## The dilute limit behind the $T_0$ ceiling

Let $C$ be the atomic fraction of solute, $T_m$ the melting temperature of the pure solvent, $k_e=C_S/C_L<1$ the equilibrium partition coefficient and $m_e<0$ the liquidus slope. For dilute alloys with straight phase lines,

$$T_0=T_m-|m_e|\,C\,\frac{\ln(1/k_e)}{1-k_e}.$$

At a given interface temperature $T<T_m$, the largest concentration that can freeze without partitioning then exceeds the equilibrium solidus value by the factor

$$r_0=\frac{1-k_e}{k_e\ln(1/k_e)} .$$

The assumption examined here is diluteness. The other premises are kept: a flat interface, ideal mixing of the solvent, a solute with a constant activity coefficient in each phase, and $k_e$ independent of temperature.

### Where diluteness enters

Two dimensionless numbers describe the transfer of atoms between the phases:

$$a=\frac{\mu_A^{L}-\mu_A^{S}}{RT},\qquad b=\frac{\mu_B^{S}-\mu_B^{L}}{RT}.$$

Here the $\mu$ are molar standard chemical potentials of solvent $A$ and solute $B$, with the constant activity coefficients absorbed in those of $B$. With a constant molar heat of fusion $H_f$ of the solvent,

$$a=\frac{H_f\,(T_m-T)}{R\,T\,T_m}>0 .$$

**Partitionless ceiling.** At equal composition the mixing entropies of the two phases cancel, so

$$\frac{G_S-G_L}{RT}=-(1-C)\,a+C\,b .$$

This rises with $C$. Partitionless freezing lowers the Gibbs energy up to the concentration at which the difference vanishes:

$$C_0=\frac{a}{a+b}.$$

**Equilibrium.** Equal chemical potentials of each species require

$$\ln\frac{1-C_S}{1-C_L}=a,\qquad \ln\frac{C_S}{C_L}=-b .$$

The second condition gives $b=\ln(1/k_e)$. Inserting $C_S=k_eC_L$ in the first gives

$$C_L=\frac{e^{a}-1}{e^{a}-k_e},\qquad C_S=k_e\,C_L .$$

Diluteness means keeping the first order in $a$:

$$C_0\simeq\frac{a}{b},\qquad C_S\simeq\frac{k_e\,a}{1-k_e}.$$

Their ratio is $r_0$. Setting $a\simeq H_f(T_m-T)/(RT_m^2)$ as well makes the lines straight in temperature, with $|m_e|=(1-k_e)RT_m^2/H_f$, and reproduces the $T_0$ formula above. This last step multiplies both concentrations by the same factor and cancels from $r_0$.

### The first correction

Without the dilute limit, the enhancement at temperature $T$ is

$$r=\frac{C_0}{C_S}=\frac{a}{a+b}\;\frac{e^{a}-k_e}{k_e\,(e^{a}-1)} .$$

To the next order in $a$, the two concentrations are

$$C_0=\frac{a}{b}\left[1-\frac{a}{b}+\dots\right],$$

$$C_S=\frac{k_e\,a}{1-k_e}\left[1-\frac{1+k_e}{2(1-k_e)}\,a+\dots\right].$$

Division gives

$$\boxed{\;r=r_0\left[1+a\left(\frac{1+k_e}{2(1-k_e)}-\frac{1}{\ln(1/k_e)}\right)+O(a^2)\right]\;}$$

The sign follows from $k_e=e^{-b}$. The first term in the round bracket is $\tfrac12\coth(b/2)$, and $\tanh(b/2)<b/2$ makes it larger than $1/b$. The bracket is therefore positive. It can also be written as

$$\frac12-\left(\frac1b-\frac1{e^{b}-1}\right),$$

which is less than $\tfrac12$ because $e^b-1>b$. For every $k_e<1$ the first relative correction thus lies between $0$ and $a/2$.

Both concentrations fall below their dilute values at this order, but the solidus falls by the larger fraction. The enhancement factor rises even though the ceiling $C_0$ itself is lowered.

### Size for a model of Bi in Si

Take $k_e=$ 0.0007, an assumed melting temperature of 1700 K and an assumed heat of fusion of 50 kJ/mol. The interface is held at 1600 K, which gives $a=$ 0.221 and $b=$ 7.26. The results below belong to this model.

| Quantity | First order in $a$ | Full expression |
|---|---:|---:|
| Ceiling $C_0$ (at.%) | 3.04 | 2.95 |
| Solidus $C_S$ (at.%) | 0.0155 | 0.0139 |
| Enhancement $C_0/C_S$ | 197 | 213 |

The boxed formula raises the enhancement by 8.03 %; the full expression raises it by 8.18 %. The two contributions at first order are a decrease of 3.04 % in $C_0$ and a decrease of 11.1 % in $C_S$.

The enhancement $C_0/C_S$ is plotted against the interface temperature, with $k_e=$ 0.0007, the melting temperature of 1700 K and the heat of fusion of 50 kJ/mol held fixed; the vertical line marks the temperature of the table. Near the melting point both the full expression and the boxed formula approach the dilute value $r_0$. On cooling both rise above it, and the boxed formula gradually falls behind the full expression.

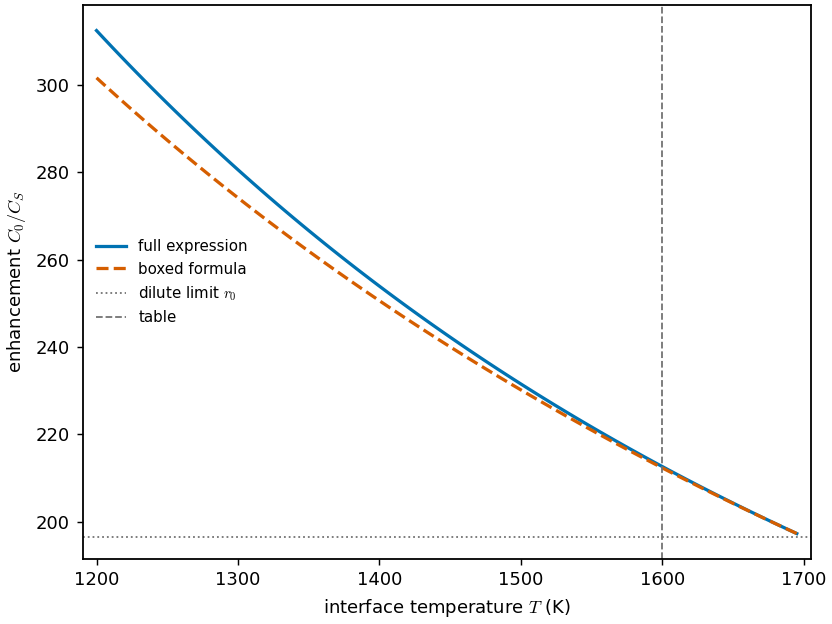

The solidus has the larger correction although its own solute content is small, because it is tied to the liquidus through $C_S=k_eC_L$. At this temperature the equilibrium liquid contains 19.8 at.% solute, more than the 2.95 at.% at the partitionless ceiling. In this model, diluteness therefore costs more accuracy in the equilibrium reference than in the ceiling compared with it.